# Saturation of the back-surface density in a semiconductor film of finite thickness

## Problem

An undoped, trap-free semiconductor film of thickness $d$ and permittivity $\varepsilon$ lies on a gate insulator. The gate draws mobile charge of magnitude $Q$ per unit area into the film. The electric field vanishes at the opposite face of the film, the back surface.

- **(a)** Reduce the electrostatics of the film to one dimensionless equation.
- **(b)** Solve it, and find the allowed range of its parameter $b$.
- **(c)** Express $Q$ and the carrier density $n_b$ at the back surface through $b$.
- **(d)** Show that each gate voltage gives one solution, and find the least upper bound of $n_b$ over all gate voltages.
- **(e)** Find how $n_b$ approaches this bound.
- **(f)** Find where the charge added by a strong gate resides.
- **(g)** Evaluate the results for a model organic film.

## Premises and conventions

SI units are used. The elementary charge is $q>0$, Boltzmann's constant is $k$, and the temperature is $T$. The coordinate $x$ runs normal to the film, from the back surface at $x=0$ to the interface with the insulator at $x=d$. The subscript $b$ marks values at the back surface and the subscript $s$ marks values at the interface. The electrostatic potential is $\psi(x)$, and the field is $-d\psi/dx$.

**P1. Geometry.** The film is a laterally uniform classical continuum with constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The potential is finite and twice continuously differentiable on the closed interval $0\le x\le d$.

**P2. Charge.** The space charge of the film consists of mobile electrons of density $n(x)$. There are no dopants, traps or holes. The charge per unit area of the film is $-Q$, with $Q>0$.

**P3. Equilibrium and statistics.** The film exchanges electrons with a grounded contact and carries no current, so the Fermi level $E_F$ and the temperature are uniform. At every gate voltage the electrons obey Boltzmann statistics,

$$n=N\exp\!\left(\frac{E_F-E_c}{kT}\right),$$

where $N$ is a constant effective density of states and the band edge $E_c(x)$ equals a constant minus $q\psi(x)$.

**P4. Back surface.** The field in the film vanishes at the back surface: $d\psi/dx=0$ at $x=0$.

**P5. Gate.** A metal gate of fixed work function lies behind an insulator of thickness $t_i$ and permittivity $\varepsilon_i$, with capacitance $C_i=\varepsilon_i/t_i$ per unit area. There is no charge inside the insulator and no sheet charge at its interface with the film.

The thickness, permittivity and temperature define a voltage, a density and a charge per unit area:

$$V_T=\frac{kT}{q},\qquad n_*=\frac{2\varepsilon kT}{q^2d^2},\qquad Q_*=qn_*d=\frac{2\varepsilon kT}{qd}. \tag{1}$$

The additive constant of the potential is free. We fix it so that $\psi=0$ corresponds to the density $n_*$. The potential of the gate is then $V_G-V_0$, where $V_G$ is the voltage applied between gate and contact. The constant $V_0$ contains the work-function difference and this choice of zero, and it does not depend on $V_G$.

## Solution

### (a) The equation for the potential

By P3 the band edge falls by $q\psi$ where the potential rises by $\psi$, while $E_F$ stays fixed. With the chosen zero of potential,

$$n(x)=n_*\,e^{\psi(x)/V_T}. \tag{2}$$

By P2 the charge density is $-qn$. Poisson's equation for the uniform permittivity of P1 is therefore

$$\varepsilon\,\frac{d^2\psi}{dx^2}=qn(x). \tag{3}$$

We measure position in units of the thickness, and potential from its back-surface value in units of $V_T$:

$$\xi=\frac{x}{d},\qquad u(\xi)=\frac{\psi(x)-\psi_b}{V_T}.$$

Dividing (2) by its value at $x=0$ gives $n=n_be^u$. With a prime for $d/d\xi$, equation (3) becomes

$$u''=\frac{q\,d^2n_b}{\varepsilon V_T}\,e^u=2\,\frac{n_b}{n_*}\,e^u .$$

The potential $\psi_b$ is finite, so $n_b$ is positive by (2). We may therefore define a positive number

$$b=\sqrt{\frac{n_b}{n_*}} . \tag{4}$$

The problem now reads

$$u''=2b^2e^u,\qquad u(0)=0,\qquad u'(0)=0. \tag{5}$$

The first condition follows from the definition of $u$, and the second is P4. At this stage $b$ is an unknown positive number on which no upper limit has been placed.

### (b) The profile and the range of $b$

**Sign of the slope.** The right side of (5) is positive, so $u'$ increases strictly. Since $u'(0)=0$, the slope is positive for $\xi>0$, and so is $u$. The potential and the electron density thus rise monotonically from the back surface to the interface.

**First integral.** Multiply (5) by $2u'$. The left side becomes the derivative of $(u')^2$, and the right side becomes the derivative of $4b^2e^u$. Integration from $0$ to $\xi$ with the two conditions of (5) gives

$$(u')^2=4b^2\,(e^u-1). \tag{6}$$

The slope has been shown to be positive, so we take the positive root:

$$u'=2b\sqrt{e^u-1}.$$

**Second integral.** Put $w=\sqrt{e^u-1}$, so that $e^u=1+w^2$ and $u'=2bw$. For $\xi>0$ we have $w>0$, and the chain rule gives

$$w'=\frac{e^u\,u'}{2w}=\frac{(1+w^2)\,2bw}{2w}=b\,(1+w^2).$$

This says that the derivative of $\arctan w$ is the constant $b$. The function $w$ is continuous and vanishes at $\xi=0$, which fixes the constant of integration:

$$\arctan w(\xi)=b\,\xi . \tag{7}$$

Here the arctangent is the principal branch, because it starts from zero and varies continuously.

**Range of $b$.** By P1 the potential is finite at the interface, so $w(1)$ is a finite positive number. The principal arctangent of such a number lies strictly between $0$ and $\pi/2$. Equation (7) at $\xi=1$ therefore requires

$$0<b<\frac{\pi}{2}. \tag{8}$$

**Profile.** From (7), $w=\tan b\xi$, and hence $e^u=1+\tan^2b\xi=1/\cos^2b\xi$. In the original variables,

$$\psi(x)=\psi_b-2V_T\ln\cos\frac{bx}{d},\qquad n(x)=\frac{n_b}{\cos^2(bx/d)} . \tag{9}$$

Every solution of (5) that satisfies P1 has this form, since each step above was a necessary consequence of the one before. Conversely, take any $b$ in the range (8) and set $u=-2\ln\cos b\xi$. The cosine is positive for $0\le\xi\le1$, so $u$ is finite and smooth there. Differentiation gives

$$u'=2b\tan b\xi,\qquad u''=\frac{2b^2}{\cos^2b\xi}=2b^2e^u,$$

with $u(0)=u'(0)=0$. Thus each $b$ in the range (8) gives one solution, and no other value of $b$ gives any.

### (c) Charge and back-surface density

The definition (4), with $n_*$ from (1), gives the back-surface density at once:

$$\boxed{\,n_b=\frac{2b^2\varepsilon kT}{q^2d^2}\,} \tag{10}$$

The charge follows from integrating the profile (9) across the film:

$$Q=q\int_0^d\frac{n_b\,dx}{\cos^2(bx/d)}=\frac{qn_bd}{b}\,\tan b .$$

Inserting $n_b=n_*b^2$ and $qn_*d=Q_*$, we obtain

$$\boxed{\,Q=\frac{2\varepsilon kT}{qd}\;b\tan b\,} \tag{11}$$

Gauss's law gives the same expression. Integrating (3) across the film and using P4,

$$Q=\varepsilon\left.\frac{d\psi}{dx}\right|_{x=d}=\frac{\varepsilon V_T}{d}\,u'(1)=\frac{2\varepsilon V_T}{d}\,b\tan b . \tag{12}$$

For later use we define the reduced charge

$$s=\frac{Q}{Q_*}=b\tan b .$$

Its derivative $ds/db=\tan b+b/\cos^2b$ is positive in the range (8). Moreover $s\to0$ as $b\to0$, and $s\to\infty$ as $b\to\pi/2$. By the intermediate value theorem and this monotonicity, each positive $Q$ belongs to one value of $b$ in the range (8). The bounded interval of $b$ thus covers all positive charges.

The equation $b\tan b=s$ has further positive roots, one in each interval $j\pi<b<j\pi+\pi/2$ with $j=1,2,\dots$ These violate (8). For each of them the cosine in (9) would vanish inside the film, and the potential would be infinite there, contrary to P1.

### (d) Gate voltage and the bound

**Voltage balance.** By P5 the field in the insulator is uniform, and the normal electric displacement is continuous at the interface. By (12) that displacement has magnitude $Q$. The potential therefore rises by $Qt_i/\varepsilon_i=Q/C_i$ from the interface to the gate:

$$V_G-V_0=\psi_s+\frac{Q}{C_i}. \tag{13}$$

Equations (2) and (4) give the potential at the back surface, and (9) then gives the potential at the interface:

$$\psi_b=2V_T\ln b,\qquad \psi_s=2V_T\ln\frac{b}{\cos b}. \tag{14}$$

Let $\gamma=\varepsilon/(C_id)$ be the ratio of the geometric capacitance of the film to that of the insulator. Then $Q_*/C_i=2\gamma V_T$, and (13) becomes

$$V_G-V_0=2V_T\left[\ln\frac{b}{\cos b}+\gamma\,b\tan b\right]. \tag{15}$$

**One solution for each voltage.** Differentiation of (15) gives

$$\frac{dV_G}{db}=2V_T\left[\frac1b+\tan b+\gamma\left(\tan b+\frac{b}{\cos^2b}\right)\right]. \tag{16}$$

Every term is positive in the range (8). As $b\to0$, the logarithm in (15) tends to $-\infty$ and the second term tends to zero. As $b\to\pi/2$, both terms tend to $+\infty$. Equation (15) therefore maps the interval (8) one-to-one onto the whole voltage axis. Each gate voltage gives one solution, $b$ increases strictly with $V_G$, and $b\to\pi/2$ as $V_G\to+\infty$.

**The bound.** By (10), $n_b$ is proportional to $b^2$, and by (8), $b^2<\pi^2/4$. Hence, at every gate voltage,

$$\boxed{\,n_b<n_{\max}=\frac{\pi^2\varepsilon kT}{2q^2d^2}\,} \tag{17}$$

The density $n_b$ increases strictly with $V_G$ and tends to $n_{\max}$ as $V_G\to+\infty$. So $n_{\max}$ is the least upper bound, and no finite voltage attains it.

Equations (10), (11) and (17) hold under P1 to P4. Premise P5 served to connect $b$ with the gate voltage. The bound contains neither $C_i$, $V_0$ nor $N$. It is proportional to the permittivity and to the temperature, and doubling the thickness divides it by four.

**Meaning of the bound.** The back-surface density fixes the curvature of the potential at $x=0$, where the slope is zero. It therefore fixes the whole profile (9). If that profile is continued beyond the film, it diverges where $bx/d=\pi/2$, at the distance

$$x_\infty=\frac{\pi d}{2b}=\pi\sqrt{\frac{\varepsilon kT}{2q^2n_b}} .$$

This distance shrinks as $n_b$ grows. A finite potential requires $x_\infty>d$, and squaring this inequality returns (17). A stronger gate moves the point of divergence toward the interface from outside the film, so $Q$ grows without limit while $n_b$ tends to a finite value.

### (e) Approach to the bound

Define the saturation ratio

$$r=\frac{n_b}{n_{\max}}=\frac{4b^2}{\pi^2},\qquad 0<r<1 .$$

**Weak gate.** The mean density in the film is $Q/(qd)$. From (10) and (11),

$$\frac{n_b}{Q/(qd)}=\frac{b}{\tan b}.$$

This ratio tends to $1$ as $b\to0$, and so does $n_s/n_b=1/\cos^2b$. In that limit the film fills uniformly, and $n_b$ grows in proportion to $Q$.

**Two-sided estimate for any charge.** We use the partial-fraction expansion of the tangent, which holds away from its poles:

$$\tan b=\sum_{m=1}^{\infty}\frac{8b}{(2m-1)^2\pi^2-4b^2}.$$

Multiply by $b$, insert $4b^2=\pi^2r$, and separate the first term:

$$s=\frac{2r}{1-r}+\rho(r),\qquad \rho(r)=\sum_{m=2}^{\infty}\frac{2r}{(2m-1)^2-r}. \tag{18}$$

Each term of $\rho$ is positive and increases with $r$, so it is smaller than its value at $r=1$. Since $(2m-1)^2-1=4m(m-1)$, the sum of those values telescopes:

$$0<\rho(r)<\sum_{m=2}^{\infty}\frac{1}{2m(m-1)}=\frac12\sum_{m=2}^{\infty}\left(\frac{1}{m-1}-\frac1m\right)=\frac12 .$$

Add $2$ to both sides of (18) and use $2r/(1-r)+2=2/(1-r)$. This gives $1-r=2/(s+2-\rho)$. The limits on $\rho$ then yield

$$\frac{2}{s+2}<1-\frac{n_b}{n_{\max}}<\frac{2}{s+3/2}. \tag{19}$$

**Strong gate.** After multiplication by $s$, both outer members of (19) tend to $2$ as $s\to\infty$. The relative shortfall $1-r$ is therefore asymptotic to $2Q_*/Q$.

To express this through the voltage, note that $b^2/\cos^2b=b^2+s^2$. The bracket in (15) is then $\tfrac12\ln(b^2+s^2)+\gamma s$. The logarithm divided by $s$ tends to zero, so $V_G-V_0$ is asymptotic to $2\gamma V_Ts$. Consequently

$$1-\frac{n_b}{n_{\max}}\sim\frac{4\gamma V_T}{V_G-V_0}\qquad(V_G\to+\infty), \tag{20}$$

where the sign $\sim$ means that the ratio of the two sides tends to $1$. The insulator thus sets the voltage scale on which the bound is approached, although it does not enter the bound.

**Control of the back surface by the gate.** From (14), $d\psi_b/db=2V_T/b$. Divide this by (16), and use $b\tan b=s$ and $b^2/\cos^2b=b^2+s^2$:

$$\frac{d\psi_b}{dV_G}=\frac{1}{1+s+\gamma\,(s+b^2+s^2)} . \tag{21}$$

As $b\to0$ this derivative tends to $1$, and the back surface follows the gate volt for volt. As $s\to\infty$ it falls to zero as $1/(\gamma s^2)$. The back potential then tends to the finite value $2V_T\ln(\pi/2)$ given by (14).

### (f) Location of the added charge

**Interface density.** From (9), $n_s=n_*b^2/\cos^2b=n_*(b^2+s^2)$. The definitions (1) give $n_*/Q_*^2=1/(2\varepsilon kT)$, and therefore

$$n_s=n_b+\frac{Q^2}{2\varepsilon kT}. \tag{22}$$

The first term is bounded by (17), while the second grows as the square of the charge.

**Interior of the film.** At fixed $x<d$, both $b^2$ and $1/\cos^2(bx/d)$ increase with $b$. The density at that point is thus smaller than its limit for $b\to\pi/2$:

$$n(x)<\frac{n_{\max}}{\cos^2(\pi x/2d)} .$$

The density therefore saturates at every point other than the interface itself. Integrating (9) from the back surface to $x$ gives the charge in that part of the film,

$$Q(x)=Q_*\,b\tan\frac{bx}{d}. \tag{23}$$

For $x=d/2$ this is $Q_*b\tan(b/2)$, which is smaller than $(\pi/2)\,Q_*$ because $\tan(\pi/4)=1$. The back half of the film holds less than $\pi\varepsilon kT/(qd)$ per unit area at every gate voltage.

**Width of the accumulation layer.** Let $\ell$ be the thickness of the layer next to the insulator that holds half of $Q$. By (23) it satisfies $\tan(b-b\ell/d)=\tfrac12\tan b$. The subtraction formula for the tangent gives

$$\tan\frac{b\ell}{d}=\frac{\tan b-\tfrac12\tan b}{1+\tfrac12\tan^2b}=\frac{\tan b}{2+\tan^2b}.$$

The right side is smaller than $1/\tan b$, and $\arctan y<y$ for $y>0$. Hence

$$\ell=\frac{d}{b}\arctan\frac{\tan b}{2+\tan^2b}<\frac{d}{s}=\frac{2\varepsilon kT}{qQ}. \tag{24}$$

As $Q$ grows, half of it lies in a layer whose thickness tends to zero. This charge terminates the field lines from the gate close to the interface, while the charge behind any fixed plane $x<d$ stays bounded by (23).

### (g) Numerical illustration

Take a model organic semiconductor film that obeys P1 to P4, with $d$ = 30 nm and $\varepsilon_r$ = 3, at $T$ = 350 K.

**Scales and bound.** Equation (1) gives

- $V_T$ = 0.0302 V,
- $n_*$ = 1.11 × 10¹⁶ cm⁻³,
- $Q_*$ = 5.34 × 10⁻⁵ C/m², which corresponds to 3.33 × 10¹⁰ electrons per cm².

By (17) the back-surface density stays below

$n_{\max}$ = **2.74 × 10¹⁶ cm⁻³**.

By (23) the back half of the film holds fewer than 5.24 × 10¹⁰ electrons per cm². These values follow from the three given data.

**Gate stack.** To attach voltages to the solution, assume a model insulator of relative permittivity 4 and thickness 400 nm. All results below belong to the model with these assumed parameters. They give $C_i$ = 8.85 × 10⁻⁵ F/m² and $\gamma$ = 10. The voltage scale in (20) is $4\gamma V_T$ = 1.21 V.

**One operating point.** Let $V_G-V_0$ = 10 V. The bracket in (15) must then equal 165.8. Its single root in the range (8), found numerically, is $b$ = 1.4802, so that $s=b\tan b$ = 16.30.

Equation (11) gives $Q/q$ = 5.43 × 10¹¹ cm⁻². Equation (10) gives $n_b$ = 2.43 × 10¹⁶ cm⁻³, and (22) gives $n_s$ = 2.98 × 10¹⁸ cm⁻³. By (24), half of the charge lies within $\ell$ = 1.81 nm of the insulator.

The voltage divides into $\psi_s$ = 0.169 V and $Q/C_i$ = 9.831 V, whose sum is the applied value, as (13) requires. The shortfall $1-n_b/n_{\max}$ is 0.1120. It lies between the limits 0.1093 and 0.1124 set by (19).

**Dependence on the gate voltage.** The same steps, together with (21), give the following values.

| $V_G-V_0$ (V) | $b$ | $Q/q$ (cm⁻²) | $n_b$ (cm⁻³) | $n_b/n_{\max}$ | $n_s$ (cm⁻³) | $d\psi_b/dV_G$ |
|---|---|---|---|---|---|---|
| −0.2 | 0.0358 | 4.28 × 10⁷ | 1.43 × 10¹³ | 5.20 × 10⁻⁴ | 1.43 × 10¹³ | 0.974 |
| 0 | 0.323 | 3.59 × 10⁹ | 1.16 × 10¹⁵ | 0.0422 | 1.29 × 10¹⁵ | 0.299 |
| 1 | 1.01 | 5.31 × 10¹⁰ | 1.13 × 10¹⁶ | 0.411 | 3.95 × 10¹⁶ | 0.0185 |
| 10 | 1.48 | 5.43 × 10¹¹ | 2.43 × 10¹⁶ | 0.888 | 2.98 × 10¹⁸ | 3.50 × 10⁻⁴ |
| 20 | 1.52 | 1.09 × 10¹² | 2.58 × 10¹⁶ | 0.942 | 1.20 × 10¹⁹ | 8.97 × 10⁻⁵ |

With an assumed effective density of states $N$ = 10²¹ cm⁻³, the largest density in the table is 0.0120 times $N$. By P3 the Fermi level then lies at least 4.4 $kT$ below the band edge throughout the film, in every row.

The electron density at the interface, at the back surface and averaged over the film is plotted against $V_G-V_0$ on logarithmic axes, for the model film with $d$ = 30 nm, $\varepsilon_r$ = 3, $T$ = 350 K and $\gamma$ = 10. Under a weak gate the three densities nearly coincide, because the film fills almost uniformly. Under a strong gate the mean density grows about in proportion to the voltage and $n_s$ about as its square, while $n_b$ levels off below $n_{\max}$ = 2.74 × 10¹⁶ cm⁻³.

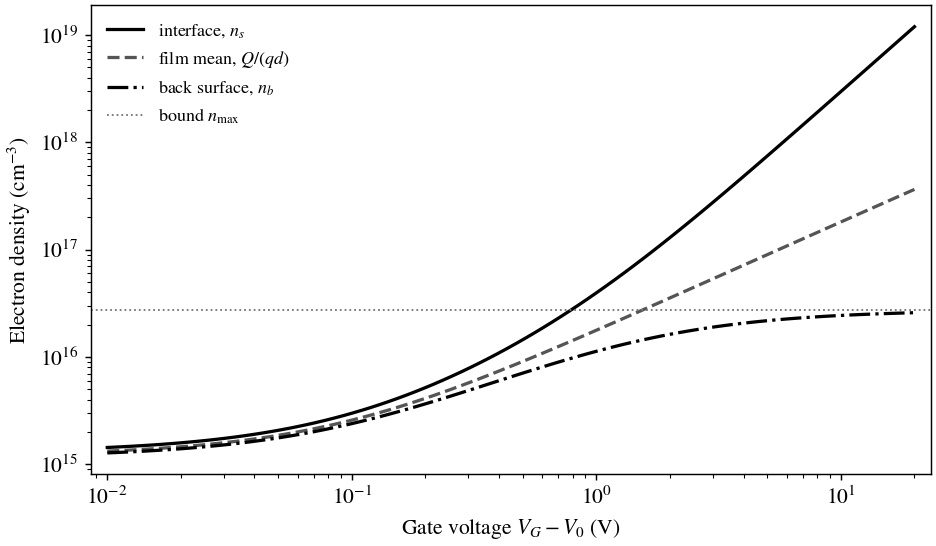

Raising $V_G-V_0$ from 10 V to 20 V multiplies the charge by 2.01 and the interface density by 4.03. The back-surface density rises by 6.1 %, to 2.58 × 10¹⁶ cm⁻³. Within the model, no further increase of the gate voltage can raise it by more than another 6.2 %, the remaining distance to $n_{\max}$ = 2.74 × 10¹⁶ cm⁻³.